Dynamic polarisability of the charged harmonic oscillator, and the response of a polar oxide phonon

STATEMENT

A particle of charge q and mass m is bound harmonically with angular frequency ω₀ and starts in level n. A field F₀ cos ωt along x, switched on adiabatically, with ω ≥ 0 and ω ≠ ω₀, induces the mean dipole α(ω) F₀ cos ωt with

α(ω) = q² / [m(ω₀² − ω²)].

The value is the same for every n and equals the classical one. The mean dipole has no terms of higher order in F₀.

With the force constant K = mω₀² the result reads α = q²/(K − mω²). Let s = ω²/ω₀² refer to the unchanged oscillator, and let δ = α_new/α_old − 1 be the relative change of α. If one parameter is changed and the others among q, K, m and ω are held, then

(a) another level n, or another field amplitude: δ = 0;
(b) charge q → zq: δ = z² − 1;
(c) mass m → rm: δ = (r − 1)s/(1 − rs);
(d) force constant K → gK: δ = (1 − g)/(g − s).

Where α_old is negative, a δ between −1 and 0 means a smaller magnitude with the sign kept.

CONVENTIONS

The Hamiltonian is

H(t) = (p²/m + mω₀²x²)/2 − q x F₀ exp(ηt) cos ωt, η > 0.

The oscillator is in level n at t → −∞, and η → 0⁺ is taken at the end, at fixed t. The dipole is qx. The levels are E_j = ħω₀(j + 1/2), the transition frequencies are ω_jn = (E_j − E_n)/ħ, and x_jn = ⟨j|x|n⟩.

PROOF IN FIRST ORDER

Write the state as Σ_j c_j(t) exp(−iE_j t/ħ)|j⟩. For j ≠ n, first-order theory gives

c_j(t) = (i q x_jn F₀/ħ) ∫ from −∞ to t of exp[(iω_jn + η)t′] cos ωt′ dt′
= (i q x_jn F₀/2ħ) { exp[(i(ω_jn + ω) + η)t]/[i(ω_jn + ω) + η] + exp[(i(ω_jn − ω) + η)t]/[i(ω_jn − ω) + η] }.

For η → 0⁺ this becomes

c_j(t) = (q x_jn F₀/2ħ) { exp[i(ω_jn + ω)t]/(ω_jn + ω) + exp[i(ω_jn − ω)t]/(ω_jn − ω) }.

The dipole linear in F₀ is the sum over j of 2 Re[q x_nj c_j exp(−iω_jn t)]. Its factor of F₀ cos ωt is

α(ω) = Σ_j 2ω_jn q²|x_jn|² / [ħ(ω_jn² − ω²)] = (q²/m) Σ_j f_jn/(ω_jn² − ω²),

with the oscillator strength f_jn = 2ω_jn m|x_jn|²/ħ.

The coordinate connects level n to its neighbours alone:

upward: |x_jn|² = (n + 1)ħ/(2ω₀m), ω_jn = +ω₀, f = n + 1;
downward: |x_jn|² = nħ/(2ω₀m), ω_jn = −ω₀, f = −n.

For n = 0 the downward term is absent, in agreement with f = 0. Both terms have the denominator ω₀² − ω², because the transition frequency enters squared. The strengths add to (n + 1) − n = 1, which gives the stated α(ω).

PROOF THAT HIGHER ORDERS VANISH

Ehrenfest's theorem gives d⟨x⟩/dt = ⟨p⟩/m and d⟨p⟩/dt = −mω₀²⟨x⟩ + qF(t), where F(t) = F₀ exp(ηt) cos ωt. Hence

d²⟨x⟩/dt² + ω₀²⟨x⟩ = (q/m)F(t).

This equation is closed and linear. In level n, ⟨x⟩ and ⟨p⟩ vanish before the field acts, so

⟨x⟩(t) = (q/mω₀) ∫ from 0 to ∞ of sin(ω₀τ) F(t − τ) dτ
= (qF₀/m) exp(ηt) (A cos ωt + B sin ωt)/(A² + B²),

with A = ω₀² − ω² + η² and B = 2ηω. At every η > 0 the mean dipole q⟨x⟩ is proportional to F₀, so all its higher orders are zero. For η → 0⁺ it tends to q²F₀ cos ωt/[m(ω₀² − ω²)], the first-order result.

The static case confirms this through the energy. For a constant field F, completing the square gives E_n(F) = ħω₀(n + 1/2) − (1/2)q²F²/K. The dipole −dE_n/dF = q²F/K is linear in F and independent of n.

FROM THE OSCILLATOR TO A TO PHONON

Consider a model gate oxide with one cation and one oxygen ion per primitive cell, cubic symmetry, a harmonic lattice and a dipole linear in the displacements. A uniform macroscopic field F(t) is prescribed inside the oxide. Let u_l be the displacement of the cation relative to the oxygen ion in cell l, along the field. The Born effective charges are +Z*e and −Z*e, with e the elementary charge, so the field exerts the force Z*eF on u_l. The reduced mass is μ = M_c M_O/(M_c + M_O).

For N cells the uniform transverse optical (TO) mode has the coordinate X = N^(−1/2) Σ_l u_l, the mass μ and the frequency ω₀ at fixed macroscopic field. The total lattice dipole is Z*e Σ_l u_l = √N Z*e X. The mode is therefore a charged oscillator with q = √N Z*e. Its polarisability divided by N is the lattice polarisability per cell,

α(ω) = (Z*e)²/[μ(ω₀² − ω²)],

and n is the level of the uniform mode. With the cell volume V, the lattice contributes α/(ε₀V) to the relative permittivity.

QUESTION

The model oxide has the following assumed parameters: TO wavenumber 400 cm⁻¹, Z* = 2, cation mass 90 amu and cell volume 0.02 nm³. The oxygen mass is 16 amu. The field has the amplitude 0.01 V/nm, and its frequency is zero, 300 cm⁻¹ or 500 cm⁻¹. How does α respond when one of these changes is made alone?

1. The mode starts in level 3 instead of level 0.
2. The field amplitude is doubled.
3. The Born charge is multiplied by 1.1, at fixed K.
4. All oxygen is replaced by the isotope of mass 18 amu. In the Born–Oppenheimer approximation K and Z* stay fixed.
5. The force constant is multiplied by 0.9, at fixed Z*.
6. The field frequency is moved from 300 cm⁻¹ to 500 cm⁻¹.

ANSWER BY REASONING

Change 1. No effect. The upward term grows fourfold, but the downward term takes away three of the four parts.

Change 2. No effect on α. The equation for the mean displacement is linear, so the induced dipole doubles.

Change 3. α grows in magnitude at every frequency and keeps its sign. The charge acts twice, once in the force and once in the dipole, so the relative change is about twice that of Z*.

Change 4. At zero frequency nothing changes, since the spring alone balances a constant force. At finite frequency the denominator K − μω² contains the inertia. Below resonance a heavier ion makes this positive difference smaller, and α rises. Above resonance the difference is negative and grows in magnitude, so |α| falls. To first order, δ ≈ (r − 1)s/(1 − s).

Change 5. A softer spring raises α at zero frequency. Below resonance the same loss of stiffness is taken from a smaller difference K − μω², so the relative rise is larger. Above resonance the inertia outweighs the spring by more than before, and |α| falls. To first order, δ ≈ (1 − g)/(1 − s).

Change 6. The field frequency crosses the resonance, so α changes sign: the dipole passes from phase with the field to antiphase. The size follows from the distances of ω² from ω₀² on the two sides.

ANSWER BY CALCULATION

Reference values. The reduced mass is 13.6 amu and K = μω₀² = 128 N/m. The squared frequency ratios are s = 0.562 at 300 cm⁻¹ and s = 1.56 at 500 cm⁻¹. The polarisability, given as the volume α/(4πε₀), is

zero frequency: 7.21 Å³;
300 cm⁻¹: 16.5 Å³;
500 cm⁻¹: −12.8 Å³.

At zero frequency the lattice contributes 4.53 to the relative permittivity of the model.

Change 1. At 300 cm⁻¹ the upward term in level 3 is 65.9 Å³ and the downward term is −49.4 Å³. Their sum is the value for level 0, so δ = 0.

Change 2. At 300 cm⁻¹ the amplitude of the mean relative displacement, Z*eF₀/[μ(ω₀² − ω²)], rises from 0.0572 pm to 0.114 pm. The ratio of dipole to field is unchanged, so δ = 0.

Change 3. Rule (b) gives δ = +21 % at all three frequencies. The first-order estimate 2(z − 1) is +20 %.

Change 4. The reduced mass is multiplied by r = 1.104, and the TO wavenumber falls to 381 cm⁻¹, the old one divided by √r. Both nonzero field frequencies stay on their side of the resonance. Rule (c) gives

zero frequency: δ = 0;
300 cm⁻¹: δ = +15.5 %, first-order estimate +13.4 %;
500 cm⁻¹: δ = −22.4 %, first-order estimate −28.9 %.

Change 5. The TO wavenumber falls to 379 cm⁻¹, the old one multiplied by √g. Again no field frequency changes sides. Rule (d) gives

zero frequency: δ = +11.1 %, first-order estimate +10 %;
300 cm⁻¹: δ = +29.6 %, first-order estimate +22.9 %;
500 cm⁻¹: δ = −15.1 %, first-order estimate −17.8 %.

In changes 4 and 5 the finite change at 300 cm⁻¹ exceeds its estimate, because the new denominator is smaller than the old one used in the estimate. At 500 cm⁻¹ the new denominator is larger in magnitude, and the finite change is smaller in magnitude than its estimate.

The denominator K − μω², to which α is inversely proportional at fixed Z*, is plotted against the field wavenumber for the unchanged oxide, for oxygen of mass 18 amu at fixed K, and for a force constant multiplied by 0.9 at fixed μ; the cation mass is 90 amu throughout. The heavier oxygen leaves the value at zero frequency unchanged and makes the curve fall faster, whereas the softer spring lowers the whole curve by the same amount. Both changes therefore bring the denominator closer to zero at 300 cm⁻¹ and take it farther from zero at 500 cm⁻¹.

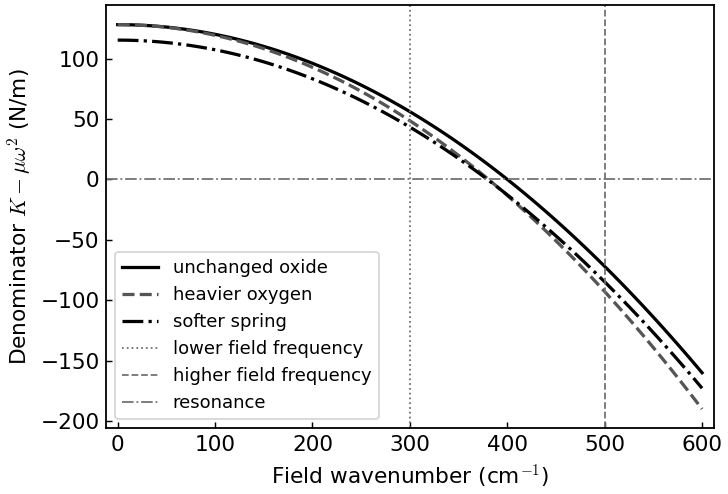

Change 6. With s_A and s_B for the lower and the higher frequency, the ratio of the new to the old polarisability is (1 − s_A)/(1 − s_B) = −0.778. The negative sign is the predicted reversal. The magnitude falls because ω² lies farther from ω₀² at the higher frequency than at the lower one.

These numbers belong to the model oxide. They rest on the harmonic lattice, the linear dipole, the prescribed macroscopic field and the parameters held fixed in each change.